**Lecturer:** Take a model WS₂ monolayer of $D_{3h}$ symmetry, with incident and collected light normal to it. Fields and displacements vary as $e^{-i\omega t}$. The vector $\mathbf e_\sigma=(1,i\sigma)/\sqrt2$ carries $\sigma=\pm1$, in units of $\hbar$, about one fixed axis $z$ for both beams. A one-third turn about a tungsten site multiplies a state by $e^{-2\pi i l/3}$, which defines $l$ modulo 3. If that turn is a symmetry, phonon emission obeys

$$\sigma_i+l_e=\sigma_s+l_e'+l_{ph}\pmod 3,\qquad l_{ph}=l_{spin}+l_{orb}.$$

Here $l_{spin}$ is a sublattice's circling sense and $l_{orb}$ the winding of its Bloch phase. At Γ, $l_{orb}=0$, and in Raman scattering the electron returns to its initial state.

**Question.** Light with $\sigma_i=+1$ creates E′ phonons. How does their mean $l$, called $P$, respond if (a) a fraction $p$ of the incident intensity becomes $\sigma_i=-1$, (b) strain splits the doublet, or (c) the wavevector moves to K while sulfur keeps its circling sense?

**Student:** Reversal to $\sigma_s=-1$ releases $+2$. Yet the phonon has $l=\pm1$!

**Lecturer:** $2\equiv-1$, so $P=-1$; the lattice takes up 3. With $x$ along a projected bond, from tungsten to sulfur, symmetry gives

$$\delta\chi(\mathbf Q)\propto\begin{pmatrix}Q_x&-Q_y\\-Q_y&-Q_x\end{pmatrix}.$$

Emission of $\mathbf u=\mathbf e_l$ uses $\mathbf Q=\mathbf u^*$. Then $\delta\chi\,\mathbf e_+\propto\sqrt2\,\mathbf e_-$ for $l=-1$, and zero for $l=+1$.

**Student:** For (a), the admixture makes opposite phonons, so $P$ rises.

**Lecturer:** Yes. Both helicities scatter at equal rates, so $P=-(1-2p)$. For $p=0.1$, $P=-0.80$, a change of $+0.20$. Full reversal, $p=1$, gives $P=+1$.

**Student:** For (b), tension and compression should push $P$ in opposite directions.

**Lecturer:** They exchange the faster and slower linear modes. Either way the circle turns into a line and then reverses, so $|P|$ falls. Let the strain leave $\delta\chi$ unchanged, and count all scattered frequencies together. Each phonon then starts with $l=-1$, and its mean evolves as $-\cos\Delta t$, where $\Delta=\omega_x-\omega_y$. Averaging over a lifetime $\tau$,

$$P=-\int_0^\infty\frac{dt}{\tau}\,e^{-t/\tau}\cos\Delta t=-\frac1{1+(\Delta\tau)^2}.$$

This is even in $\Delta$. For an assumed splitting $\hbar|\Delta|=0.2$ meV and an assumed $\tau=5$ ps, $P=-0.302$, a change of $+0.698$.

Does it matter to $P$ which of the two linear modes is faster? The plot shows $P$ against the signed splitting $\hbar\Delta$, with $\tau$ held at 5 ps and purely $\sigma_i=+1$ light. The curve is symmetric: from $P=-1$ at zero splitting it rises towards zero on both sides, and the two marked splittings of opposite sign give the same $P$.

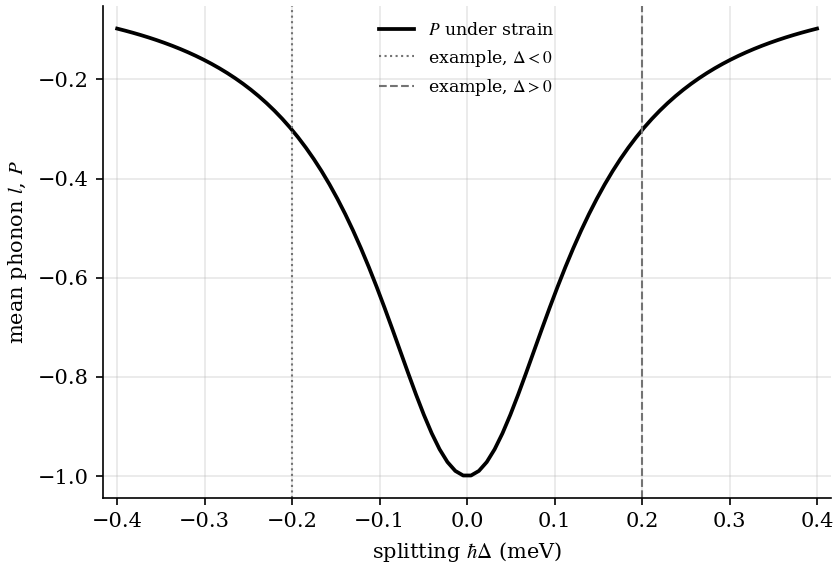

**Student:** For (c), sulfur still circles with $l_{spin}=-1$. Surely nothing changes?

**Lecturer:** The Bloch phase now winds. Take $\mathbf K=(0,4\pi/3a)$, with $a$ the lattice constant. Around tungsten, the phases of the three sulfur positions are $0,\,2\pi/3,\,-2\pi/3$ counterclockwise, so $l_{orb}=+1$ and $l_{ph}=0$: a change of $+1$. Tungsten, at the centre, has $l_{orb}=0$; circling would give it $l=\pm1$, so it has no in-plane motion.

**Student:** And at K′?

**Lecturer:** There $l_{orb}=-1$. The same sulfur circling gives $-2\equiv+1$, and tungsten can circle the opposite way.

**Student:** Can one Raman photon create the K phonon?

**Lecturer:** Normal light supplies no in-plane momentum. An electron going from K′ to K can supply it; with no photon exchanged, $l_{ph}=0$ requires $l_e'\equiv l_e$.

**Student:** So does the unlit crystal rotate?

**Lecturer:** Time reversal pairs $(\mathbf q,l)$ with $(-\mathbf q,-l)$ at equal frequency and reverses the circling. In thermal equilibrium without a magnetic field, the pairs are equally populated and their total angular momentum vanishes.